Dear Thandeka,

Keep the chain at one electron for every three sites. You asked whether adding electrons would make a single magnetic moment harder to tilt. It would, but only by about 5%, and it is easy to add too many. You can check this with a ruler.

The number you need is $J_0$, which isn't plotted as such. If all the moments point the same way and you turn just one of them by a small angle $\theta$ (in radians), the energy rises by $J_0\theta^2$. Our model is a chain with one orbital per site, a hopping energy of 1 eV, and a splitting of 3 eV between electrons with spin along the moments (majority) and against them (minority).

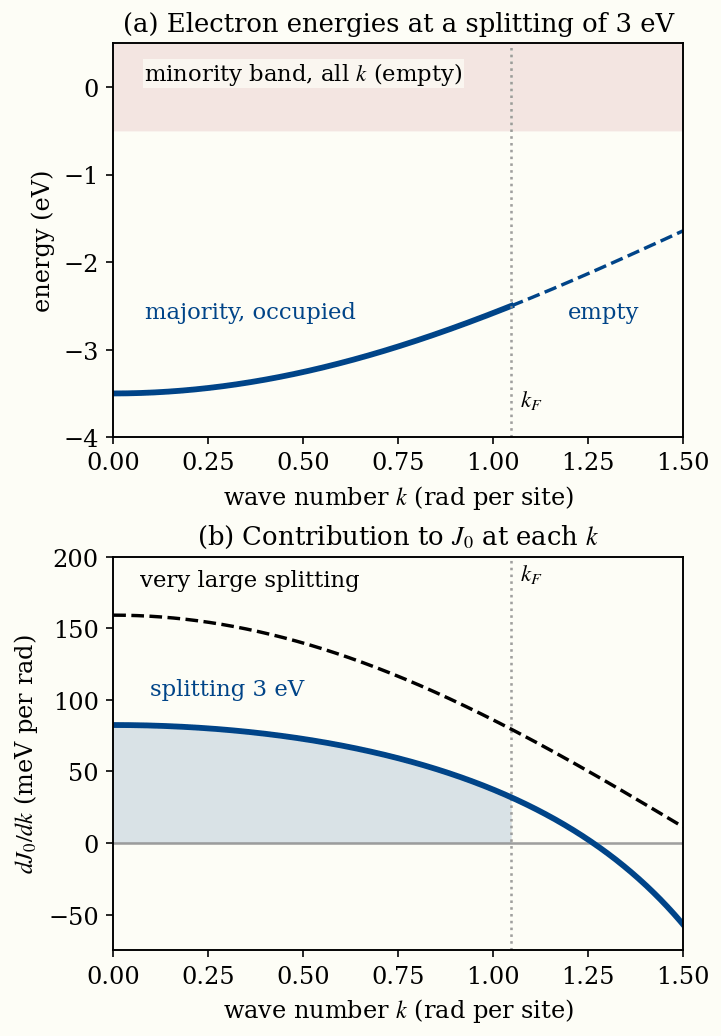

Start with the lower panel. The solid blue curve shows how much the electrons at each wave number $k$ add to $J_0$. They fill the chain from $k=0$ up to the dotted line at $k_F$, so $J_0$ is the shaded area. Height in meV per rad times width in rad gives meV, as it should.

For the area I read three heights: about 82 at the left edge, 72 halfway to the dotted line, and 32 at the line itself. Simpson's rule, which counts the middle height four times, gives

$$J_0\approx\frac{1.05}{6}\,(82+4\times72+32)\approx 70\ \text{meV}.$$

A tilt of 0.1 rad, nearly 6°, therefore costs about 0.7 meV.

Now add electrons. The number per site is $k_F/\pi$, so the dotted line moves to the right. Two things have to hold before we can simply extend the shading:

- **The new electrons must all go into the majority band.** The upper panel settles that. Follow the dashed blue line to the right edge: even there it is more than 1 eV below the bottom of the pink minority band, which stays empty.
- **The blue curve in the lower panel must stay put.** It does, provided the splitting remains 3 eV. In a real material the splitting could change with the number of electrons, but here we hold it fixed.

So each added electron contributes whatever height the blue curve has at its $k$. Just past the dotted line that is still positive, and $J_0$ grows. It stops growing where the curve meets the grey zero line. Read that $k$ and divide by $\pi$: you should land very close to a simple fraction, and that is the best filling for this purpose.

How much would we gain by going there? Look at the small unshaded patch between the dotted line, the blue curve and the zero line. It is nearly a triangle, 32 high at its left side, and its base is the distance from $k_F$ to the crossing you have just read. Half of base times height gives me a little over 3 meV. The curve bulges above the straight edge of the triangle, so call it nearly 4. Set against 70 meV, that is the 5% I mentioned.

Then compare that patch with the one below the zero line, from the crossing to the right edge of the panel. The lower one is clearly larger. If we filled the chain as far as $k=1.5$, we would lose more than we had gained, and the moment would be easier to tilt than it is today.

Why should extra electrons ever make tilting easier? Two effects compete.

The first is the loss of bonding. Electrons at small $k$ lower their energy by hopping between neighbouring sites. If the splitting were enormous, each electron's spin would have to follow the moment of the site it is on. Hopping to or from a tilted site would then be weakened, and the energy would go up. The black dashed curve shows this effect alone. It falls with $k$ because electrons at larger $k$ bond less strongly.

The second comes from the minority states. While all the moments are parallel, a majority electron can't mix with them at all, because hopping doesn't flip its spin. Tilt one moment and some mixing becomes possible, even though the minority band stays empty. On balance this lowers the energy of the tilted arrangement. With a splitting of only 3 eV the effect is strong, and it accounts for the whole drop from the black curve to the blue one.

Go back to your crossing point and look straight up to the black curve. It is still near 50 meV per rad there. Those electrons are still bonding, and with an enormous splitting they would still make the moment harder to tilt. At 3 eV, the mixing cancels their entire contribution.

That also tells you which change would be worth more than extra electrons. At the present filling, compare the area under the black curve with the shaded area: it is about twice as large. If you can choose a model with a much larger splitting, up to a factor of two is available. Adding electrons at 3 eV gets you one twentieth.

So I'd leave the filling alone.

Best wishes,
Ilir